# How do I recover the cross section $\sigma(E)$ from a rate constant $k(T)$?

I know that a bimolecular rate constant is a thermal average of the reaction cross section, and I would like to go the other way. Suppose I am given

$$k(T)=A\,T^{m}\exp(-E_0/k_BT).$$

Which excitation function $\sigma(E)$ produces this, and is it unique? Is $E_0$ the threshold, the activation energy, or both? And what comes out when $k$ does not depend on temperature, as in the Langevin model of $\mathrm{N_2^+ + H_2}$?

---

## Answer

The thermal average is a Laplace transform of $E\sigma(E)$, with $\beta=1/k_BT$ as the transform variable. The derivation below sets up that transform, proves that it determines $\sigma$, inverts it for your $k(T)$, and then obtains the activation energy.

### Premises and conventions

1. The gas is dilute, and reaction takes place in binary collisions between two distinct species with masses $M_1$, $M_2$ and number densities $\rho_1$, $\rho_2$. The number of reactive events per unit volume and time is $k\rho_1\rho_2$. Energies are per collision, and the units are SI.

2. Translation is classical and nonrelativistic. The two species have independent Maxwell velocity distributions at the same temperature $T$.

3. The cross section $\sigma(E)\ge 0$ is a function of the collision energy $E=\tfrac12\mu v^2$, where $v$ is the relative speed and $\mu=M_1M_2/(M_1+M_2)$ is the reduced mass. It does not depend on $T$. This holds if the reactants are in one specified internal state, or if all populated internal states have the same cross section.

4. The function $f(E)=E\sigma(E)$ is piecewise continuous, with integrable singularities allowed, and $f(E)e^{-\beta E}$ is integrable over $0<E<\infty$ for every $\beta>0$.

5. Throughout some open interval of temperatures, the rate constant equals

$$k(T)=A\,T^{m}e^{-E_0/k_BT},\tag{1}$$

with constants $A>0$, $E_0\ge0$ and real $m$. The unit of $A$ is that of $k$ divided by $\mathrm{K}^m$.

### Step 1: The rate constant as a Laplace transform

A particle of species 1 that moves at speed $v$ relative to particles of species 2 sweeps out a reactive volume $\sigma v$ per unit time. By premise 1, $k$ is the average of $\sigma v$ over both velocity distributions, and premise 2 supplies the weights:

$$k=\left(\frac{\beta M_1}{2\pi}\right)^{3/2}\left(\frac{\beta M_2}{2\pi}\right)^{3/2}\iint \sigma v\;e^{-\beta(M_1v_1^2+M_2v_2^2)/2}\,d^3v_1\,d^3v_2 .$$

Let $M=M_1+M_2$. Introduce the centre-of-mass velocity $\mathbf V$ and the relative velocity $\mathbf v$ through

$$\mathbf v_1=\mathbf V+\frac{M_2}{M}\mathbf v,\qquad \mathbf v_2=\mathbf V-\frac{M_1}{M}\mathbf v .$$

For each Cartesian component the Jacobian has absolute value $(M_1+M_2)/M=1$. The cross terms in the kinetic energy cancel, leaving

$$M_1v_1^2+M_2v_2^2=MV^2+\mu v^2 .$$

Since $M_1M_2=M\mu$, the normalising factors regroup in the same way, and the weight becomes a product of two normalised Maxwell distributions: one for $\mathbf V$ with mass $M$, one for $\mathbf v$ with mass $\mu$. By premise 3, $\sigma v$ does not involve $\mathbf V$, so the integral over $\mathbf V$ gives 1. The directions of $\mathbf v$ give $4\pi$:

$$k=4\pi\left(\frac{\beta\mu}{2\pi}\right)^{3/2}\int_0^\infty \sigma\,v^3\,e^{-\beta\mu v^2/2}\,dv .$$

Now change to the energy. From $v^2=2E/\mu$ and $v\,dv=dE/\mu$ we have $v^3dv=2E\,dE/\mu^2$, and therefore

$$k=\left(\frac{8}{\pi\mu}\right)^{1/2}\beta^{3/2}\int_0^\infty E\,\sigma(E)\,e^{-\beta E}\,dE.\tag{2}$$

Moving the prefactor to the left defines a function $F(\beta)$:

$$\boxed{F(\beta)\equiv\left(\frac{\pi\mu}{8}\right)^{1/2}\beta^{-3/2}\,k=\int_0^\infty E\,\sigma(E)\,e^{-\beta E}\,dE}\tag{3}$$

Because $\sigma$ does not depend on $T$, the whole $\beta$ dependence of the integrand sits in the exponential. Thus $F$ is the Laplace transform of $f=E\sigma$.

### Step 2: The inverse is unique

Allow $\beta$ to be complex, and fix any $\beta_0>0$. For $\operatorname{Re}\beta\ge\beta_0$ and any integer $j\ge0$, the modulus of $E^jf(E)e^{-\beta E}$ is bounded by a constant times $f(E)e^{-\beta_0E/2}$, which is integrable by premise 4. We may therefore differentiate under the integral sign, and $F$ is analytic in the half-plane $\operatorname{Re}\beta>0$.

Suppose two cross sections obey premises 3 and 4 and give the same $k$ on an open temperature interval. The difference of their transforms is analytic in the half-plane and vanishes on a segment of the real axis. By the identity theorem it vanishes in the whole half-plane.

Lerch's theorem states that a locally integrable function whose Laplace transform converges and vanishes on a half-plane is zero almost everywhere. The two cross sections hence agree at every $E>0$ where both are continuous. It is thus enough to exhibit one admissible cross section that reproduces (1).

### Step 3: The allowed values of $m$

Insert (1) into (3), using $T^m=k_B^{-m}\beta^{-m}$:

$$F(\beta)=B\,\beta^{-s}e^{-\beta E_0},\qquad s=m+\tfrac32,\qquad B=\left(\frac{\pi\mu}{8}\right)^{1/2}A\,k_B^{-m}.\tag{4}$$

According to (2), the fraction of reactive events with collision energy between $E$ and $E+dE$ is $p(E)\,dE$, where

$$p(E)=\frac{E\,\sigma(E)\,e^{-\beta E}}{F(\beta)} .$$

This is a probability density, since it is non-negative and integrates to 1. Write $\langle\cdots\rangle_r$ for averages over it. Each derivative of $F$ brings down a factor $-E$, so $F'/F=-\langle E\rangle_r$ and $F''/F=\langle E^2\rangle_r$. It follows that

$$-\frac{d\ln F}{d\beta}=\langle E\rangle_r,\qquad \frac{d^2\ln F}{d\beta^2}=\langle E^2\rangle_r-\langle E\rangle_r^2.\tag{5}$$

For the transform (4), $\ln F=\ln B-s\ln\beta-\beta E_0$, which gives

$$\langle E\rangle_r=E_0+\left(m+\tfrac32\right)k_BT,\qquad \langle E^2\rangle_r-\langle E\rangle_r^2=\left(m+\tfrac32\right)(k_BT)^2.\tag{6}$$

A probability density cannot put all its weight at a single energy, so its variance is strictly positive. Hence

$$m>-\tfrac32$$

is necessary. For $m\le-\tfrac32$, no cross section that obeys premises 3 and 4 yields (1).

### Step 4: The inversion

Let $s>0$. Substituting $x=\beta u$ in Euler's integral for the gamma function gives

$$\int_0^\infty u^{s-1}e^{-\beta u}\,du=\beta^{-s}\int_0^\infty x^{s-1}e^{-x}\,dx=\Gamma(s)\,\beta^{-s},$$

where $s>0$ secures convergence at the lower limit. Multiply by $e^{-\beta E_0}/\Gamma(s)$ and put $E=u+E_0$:

$$\int_{E_0}^\infty\frac{(E-E_0)^{s-1}}{\Gamma(s)}\,e^{-\beta E}\,dE=\beta^{-s}e^{-\beta E_0}.\tag{7}$$

Because $E_0\ge0$, the left side is the Laplace transform of a function that is zero below $E_0$ and equals $(E-E_0)^{s-1}/\Gamma(s)$ above it. Comparison with (4) shows that $E\sigma$ is $B$ times this function. Dividing by $E$ and restoring $s=m+\tfrac32$,

$$\boxed{\sigma(E)=\left(\frac{\pi\mu}{8}\right)^{1/2}\frac{A\,k_B^{-m}}{\Gamma\left(m+\tfrac32\right)}\,\frac{(E-E_0)^{m+1/2}}{E}\quad(E>E_0)}\tag{8}$$

and $\sigma=0$ for $E<E_0$.

This function is non-negative, independent of $T$, and satisfies premise 4. By Step 2 it is the unique solution, and the condition $m>-\tfrac32$ is sufficient as well as necessary.

Equation (8) identifies $E_0$ as the **threshold**. For $E_0>0$, the exponent $m$ fixes the behaviour just above it. The cross section rises continuously from zero if $m>-\tfrac12$, jumps to a finite value if $m=-\tfrac12$, and has an integrable divergence if $-\tfrac32<m<-\tfrac12$.

How does the exponent $m$ shape the whole excitation function? The figure shows (8) for five values of $m$ against the energy above a fixed threshold $E_0>0$, each curve in units of its own $\sigma_0=(\pi\mu/8)^{1/2}A\,k_B^{-m}E_0^{m-1/2}$. The cross section falls from a divergence for $m=-\tfrac34$ and from a finite value for $m=-\tfrac12$, while the other three start from zero: it passes through a maximum for $m=0$, approaches a constant for $m=\tfrac12$, and keeps growing for $m=1$.

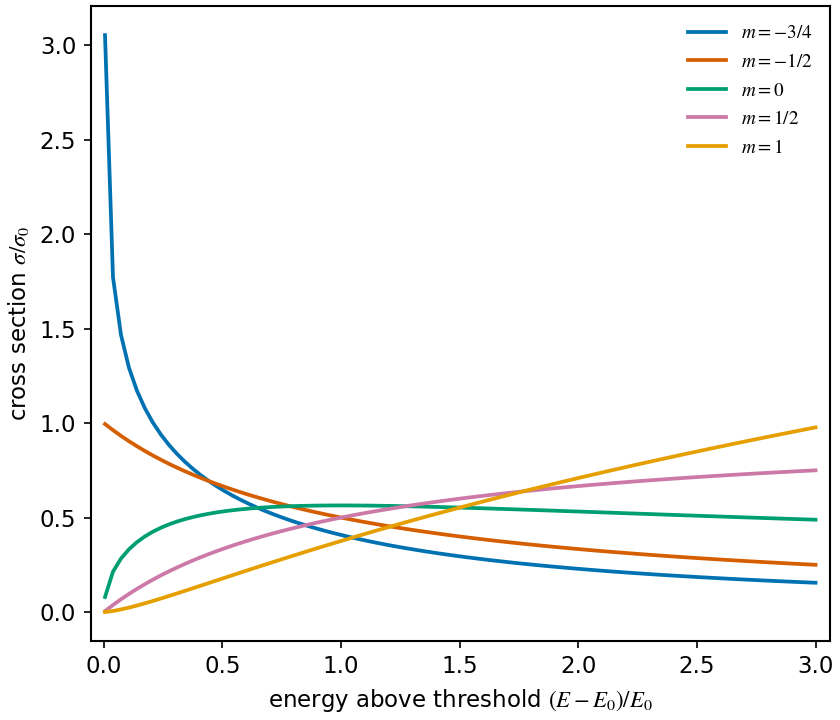

### Step 5: Threshold and activation energy

The cross sections (8) form the family

$$\sigma(E)=C\,\frac{(E-E_0)^n}{E}\quad(E>E_0),\qquad n=m+\tfrac12>-1,$$

with a constant $C>0$. Putting this into (2) and using (7) with $s=n+1$ gives

$$k=\left(\frac{8}{\pi\mu}\right)^{1/2}C\,\Gamma(n+1)\,(k_BT)^{n-1/2}\,e^{-E_0/k_BT}.\tag{9}$$

Define the Arrhenius activation energy by the local slope

$$E_a=k_BT^2\,\frac{d\ln k}{dT}=-\frac{d\ln k}{d\beta}.$$

From (9), $\ln k=\text{const}-\left(n-\tfrac12\right)\ln\beta-\beta E_0$, so

$$\boxed{E_a=E_0+\left(n-\tfrac12\right)k_BT=E_0+m\,k_BT}\tag{10}$$

The activation energy therefore equals the threshold for $n=\tfrac12$, exceeds it for larger $n$, and lies below it for smaller $n$.

To interpret $E_a$, note that (3) makes $k$ proportional to $\beta^{3/2}F$. The first relation in (5) then gives, for any admissible cross section with $k>0$,

$$E_a=\langle E\rangle_r-\tfrac32k_BT.\tag{11}$$

Here $\tfrac32k_BT$ is the mean relative kinetic energy of all pairs, by equipartition over the three components of $\mathbf v$. So $E_a$ is the mean energy of the reacting pairs minus that of all pairs. Inserting the mean from (6) into (11) reproduces (10).

The case $n=1$ can be checked against a direct collision model. Take hard spheres with contact distance $d$ that react when the kinetic energy along their line of centres exceeds $E_0$. At impact parameter $b$ that energy is $E(1-b^2/d^2)$, so reaction requires $b^2<d^2(1-E_0/E)$, and $\sigma=\pi d^2(1-E_0/E)$. This is the family member with $n=1$ and $C=\pi d^2$, for which (9) and (10) give

$$k=\pi d^2\left(\frac{8k_BT}{\pi\mu}\right)^{1/2}e^{-E_0/k_BT},\qquad E_a=E_0+\tfrac12k_BT .$$

### Step 6: The Langevin case, $m=0$ and $E_0=0$

Now $k=A$ at every temperature. With $\Gamma(\tfrac32)=\sqrt\pi/2$, equation (8) becomes

$$\sigma(E)=\left(\frac{\pi\mu}{8}\right)^{1/2}\frac{2A}{\sqrt{\pi E}}=A\left(\frac{\mu}{2E}\right)^{1/2}=\frac{A}{v}.\tag{12}$$

A temperature-independent rate constant thus forces $\sigma v$ to be the same at all collision energies.

The Langevin model supplies the value of $A$ from three further premises. The ion is a point charge $e$. The neutral has an isotropic polarizability $4\pi\varepsilon_0\alpha'$, where $\alpha'$ is the polarizability volume. A classical trajectory reacts if it passes the centrifugal barrier, and does not react otherwise.

In the ion's field $\mathcal E=e/(4\pi\varepsilon_0r^2)$ at separation $r$, the induced dipole has the energy

$$U(r)=-\tfrac12(4\pi\varepsilon_0\alpha')\,\mathcal E^2=-\frac{C_4}{r^4},\qquad C_4=\frac{\alpha'e^2}{8\pi\varepsilon_0}.$$

The angular momentum $\mu vb$ is conserved, so the radial motion takes place in the effective potential

$$U_{\rm eff}(r)=\frac{Eb^2}{r^2}-\frac{C_4}{r^4}.$$

Setting $dU_{\rm eff}/dr=0$ locates the barrier at $r^2=2C_4/(Eb^2)$, where its height is $E^2b^4/(4C_4)$. The pair passes over it when $E$ exceeds this height, that is, when $b$ is smaller than

$$b_c=\left(\frac{4C_4}{E}\right)^{1/4},\qquad\text{so that}\qquad\sigma_L=\pi b_c^2=2\pi\left(\frac{C_4}{E}\right)^{1/2}.\tag{13}$$

This has the $E^{-1/2}$ dependence that (12) demands. Multiplying by $v=(2E/\mu)^{1/2}$ gives a constant, which is its own thermal average:

$$A=k_L=2\pi\left(\frac{2C_4}{\mu}\right)^{1/2}=e\left(\frac{\pi\alpha'}{\varepsilon_0\mu}\right)^{1/2}.\tag{14}$$

### Numerical illustration: $\mathrm{N_2^+ + H_2}$

Take masses of 28 amu for the ion and 2 amu for the neutral, so that $\mu$ = 1.87 amu. For the neutral, take an assumed polarizability volume $\alpha'$ = 0.8 Å³. The results below belong to the Langevin model with this assumed parameter.

The interaction coefficient is $C_4$ = 5.76 eV Å⁴, and (14) gives

$A$ = 1.53 × 10⁻⁹ cm³/s.

In the table, the third column comes from inverting this rate constant with (8). The last two columns come from the trajectory condition (13).

| $E$ (eV) | $v$ (km/s) | $\sigma$ by inversion (Å²) | $b_c$ (Å) | $\pi b_c^2$ (Å²) |
|---|---|---|---|---|
| 0.01 | 1.02 | 151 | 6.93 | 151 |
| 0.1 | 3.22 | 47.7 | 3.90 | 47.7 |
| 1 | 10.2 | 15.1 | 2.19 | 15.1 |

The two routes agree at each energy. To return from the cross section to the rate constant, put $x=\beta E$ in (2) and use $\sigma_L(xk_BT)=\sigma_L(k_BT)\,x^{-1/2}$:

$$k=\left(\frac{8k_BT}{\pi\mu}\right)^{1/2}\sigma_L(k_BT)\int_0^\infty x^{1/2}e^{-x}\,dx .$$

At $T$ = 300 K, where $k_BT$ = 25.9 meV, the three factors are 1.84 km/s, 93.8 Å² and 0.886. Their product is 1.53 × 10⁻⁹ cm³/s, the value of $A$ that was inverted.

The reacting pairs have a mean collision energy $\langle E\rangle_r$ = 38.8 meV, which equals $\tfrac32k_BT$. Equation (11) then gives $E_a=0$, in agreement with (10) for $n=\tfrac12$ and $E_0=0$.